Power to failure of a heated emitter stripe: a misplaced 4π

1. MODEL AND CONVENTIONS

- SiGe HBT; the heated region under the emitter stripe is modelled as a box with edges a > b > c (length, width, thickness).
- The box lies in an unbounded uniform medium with constant conductivity k and heat capacity per volume ρcp. Diffusivity D = k/(ρcp).
- Constant power P is released uniformly in the box from t = 0.
- Pf(t) is the power at which the temperature rise at the box centre reaches ΔT at the end of a pulse of length t.

Heat Q released at once in the box raises its temperature by Q/(abc ρcp). After a time s the centre retains the fraction w_a w_b w_c of this rise, one factor per edge. Adding up the releases during the pulse:

ΔT = P J(t)/(abc ρcp),  J(t) = ∫₀ᵗ w_a w_b w_c ds
Pf/ΔT = abc ρcp/J(t)

Numbers for the model stripe:
- given: a = 10000 nm, b = 500 nm, c = 100 nm, ΔT = 300 K
- assumed: k = 100 W/(m K), ρcp = 1.6 J/(cm³ K)
- hence D = 0.625 cm²/s

2. WRONG ATTEMPT (contains an error; do not use its result)

Heat needs a time of order x²/D to diffuse over an edge x. In one dimension the centre temperature then falls as s^(−1/2). So take

(W1) θ_x = x²/D
(W2) w_x = 1 for s < θ_x,  w_x = √(θ_x/s) for s > θ_x

Integrate piece by piece:

t ≤ θc:  J = t
θc ≤ t ≤ θb:  J = 2√(θc t) − θc
θb ≤ t ≤ θa:  J = √(θb θc) [ln(t/θb) + 2 − c/b]
t ≥ θa:  J = 2√(θb θc) [ln(a/b) + 2 − c/(2b) − √(θa/t)]

With √θc = c/√D and √(θb θc) = bc/D, the wrong curve is

t ≤ θc:  Pf/ΔT = abc ρcp/t
θc ≤ t ≤ θb:  Pf/ΔT = ab √(k ρcp)/(2√t − √θc)
θb ≤ t ≤ θa:  Pf/ΔT = k a/[ln(t/θb) + 2 − c/b]
t ≥ θa:  Pf/ΔT = k a/(2[ln(a/b) + 2 − c/(2b) − √(θa/t)])

For a pulse of 1000 ns the third line applies, since θb = 4 ns and θa = 1600 ns.
Wrong answer: Pf = 0.0410 W.

3. SYMPTOM

The wrong curve is continuous at θc, θb and θa, so a continuity check does not expose it. An energy balance does.

Release heat Q at once and wait until s is much longer than a²/D. By (W2) the centre rise is

Q/(abc ρcp) · abc/(Ds)^(3/2) = Q/[ρcp (Ds)^(3/2)]

The box is now small against the diffusion length, so the profile around the centre is the Gaussian exp(−r²/(4Ds)). Its volume integral is (4πDs)^(3/2). The heat in the medium would be

Q (4πDs)^(3/2)/(Ds)^(3/2) = (4π)^(3/2) Q = 44.5 Q

Diffusion conserves heat, so this must equal Q. Each of the three edges has contributed a surplus factor √(4π).

4. FAULTY LINE

(W1). The estimate x²/D gives an order of magnitude, but (W2) uses θ_x as the coefficient of the late decay. That coefficient is fixed by the heat equation and cannot be chosen by dimensions.

5. MENDED DERIVATION

Step 1: factor for one edge. Integrate the one-dimensional heat kernel over the edge, seen from its centre:

∫ from −x/2 to x/2 of exp(−z²/(4Ds))/√(4πDs) dz = erf[x/(4√(Ds))]

Step 2: limits.
- Early: erf → 1.
- Late: erf(u) → 2u/√π, so the factor tends to x/√(4πDs).

Step 3: crossover. Write the late limit as √(t_x/s). This requires

t_x = x²/(4πD)

The two limits meet at s = t_x. Approximate

w_x = 1 for s < t_x,  w_x = √(t_x/s) for s > t_x

For the model stripe: tc = 0.0127 ns, tb = 0.318 ns, ta = 127 ns.

Step 4: integrate, carrying the value of J across each crossover.

t ≤ tc: all factors are 1.
J = t

tc ≤ t ≤ tb: the integrand is √(tc/s).
J = tc + 2√tc (√t − √tc) = 2√tc (√t − √tc/2)

tb ≤ t ≤ ta: the integrand is √(tb tc)/s.
J = 2√(tb tc) − tc + √(tb tc) ln(t/tb) = √(tb tc) [ln(t/tb) + 2 − c/b]

t ≥ ta: the integrand is √(ta tb tc) s^(−3/2), which adds 2√(tb tc) [1 − √(ta/t)] to J(ta). With ln(ta/tb) = 2 ln(a/b):
J = 2√(tb tc) [ln(a/b) + 2 − c/(2b) − √(ta/t)]

Step 5: insert √tc = c/√(4πD) and √(tb tc) = bc/(4πD) into Pf/ΔT = abc ρcp/J.

RESULT
t ≤ tc:  Pf/ΔT = abc ρcp/t
tc ≤ t ≤ tb:  Pf/ΔT = ab √(π k ρcp)/(√t − √tc/2)
tb ≤ t ≤ ta:  Pf/ΔT = 4π k a/[ln(t/tb) + 2 − c/b]
t ≥ ta:  Pf/ΔT = 2π k a/[ln(a/b) + 2 − c/(2b) − √(ta/t)]

J is an integral of a bounded function, so the curve is continuous at tc, tb and ta.

Energy check: the late product is now abc/(4πDs)^(3/2), and the Gaussian of section 3 holds the heat Q.

Side of the approximation: erf(u) ≤ 1 and erf(u) ≤ 2u/√π, so each w_x is at least as large as its error function. J is therefore overestimated, and the four-regime Pf does not exceed the Pf obtained with the error functions.

6. SIZE OF THE ERROR

General bound. Since θ_x = 4π t_x, rescaling s in the integral gives

J_wrong(t) = 4π J(t/(4π))

J grows with t, so J_wrong ≤ 4π J(t). The wrong factors w_x are nowhere smaller than the mended ones, so J_wrong ≥ J(t). The wrong Pf is thus too low by a factor between 1 and 4π:
- t ≤ tc: factor 1, since both curves read abc ρcp/t.
- t → ∞: factor 4π = 12.6, from 2πka against ka/2.

Model stripe, one pulse in each mended regime. The last column uses the error functions of step 1, integrated numerically.

t (ns) | mended Pf (W) | wrong Pf (W) | mended/wrong | erf Pf (W)
0.005 | 48 | 48 | 1 | 48.6
0.1 | 4.09 | 2.40 | 1.71 | 4.49
10 | 0.718 | 0.110 | 6.51 | 0.782
1000 | 0.415 | 0.0410 | 10.1 | 0.450

At 1000 ns the mended answer is Pf = 0.415 W. The slip gave 0.0410 W, too low by a factor of 10.1. A safe operating area drawn from the wrong curve would forbid pulses that the model stripe survives.

The plot below shows Pf against the pulse length t for the model stripe at ΔT = 300 K, with the mended crossovers tc, tb and ta marked. The wrong and mended curves coincide up to tc; beyond it the wrong curve runs lower. The mended curve stays close to the one computed with the error functions and never rises above it.

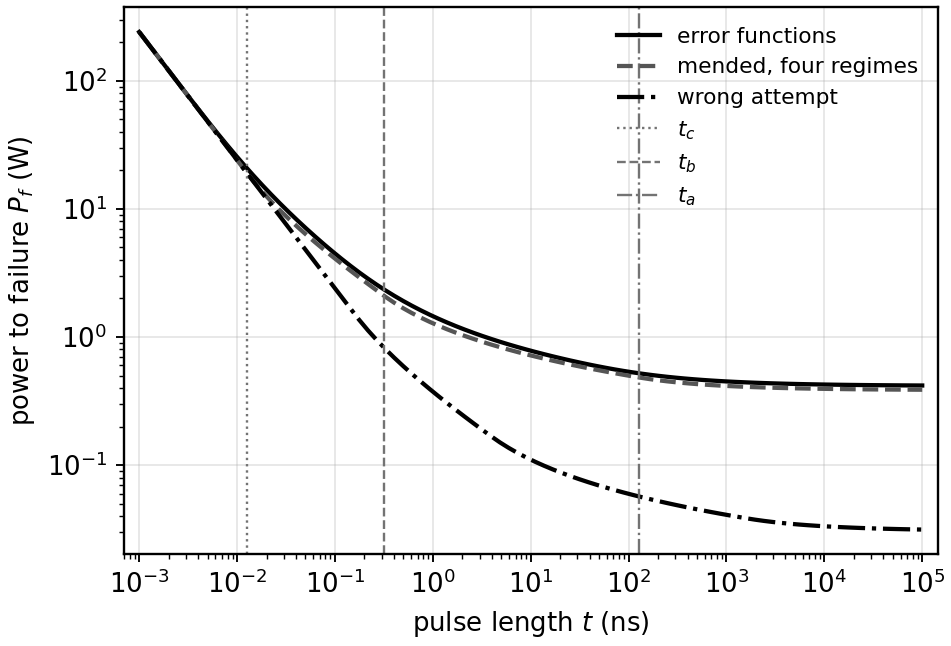

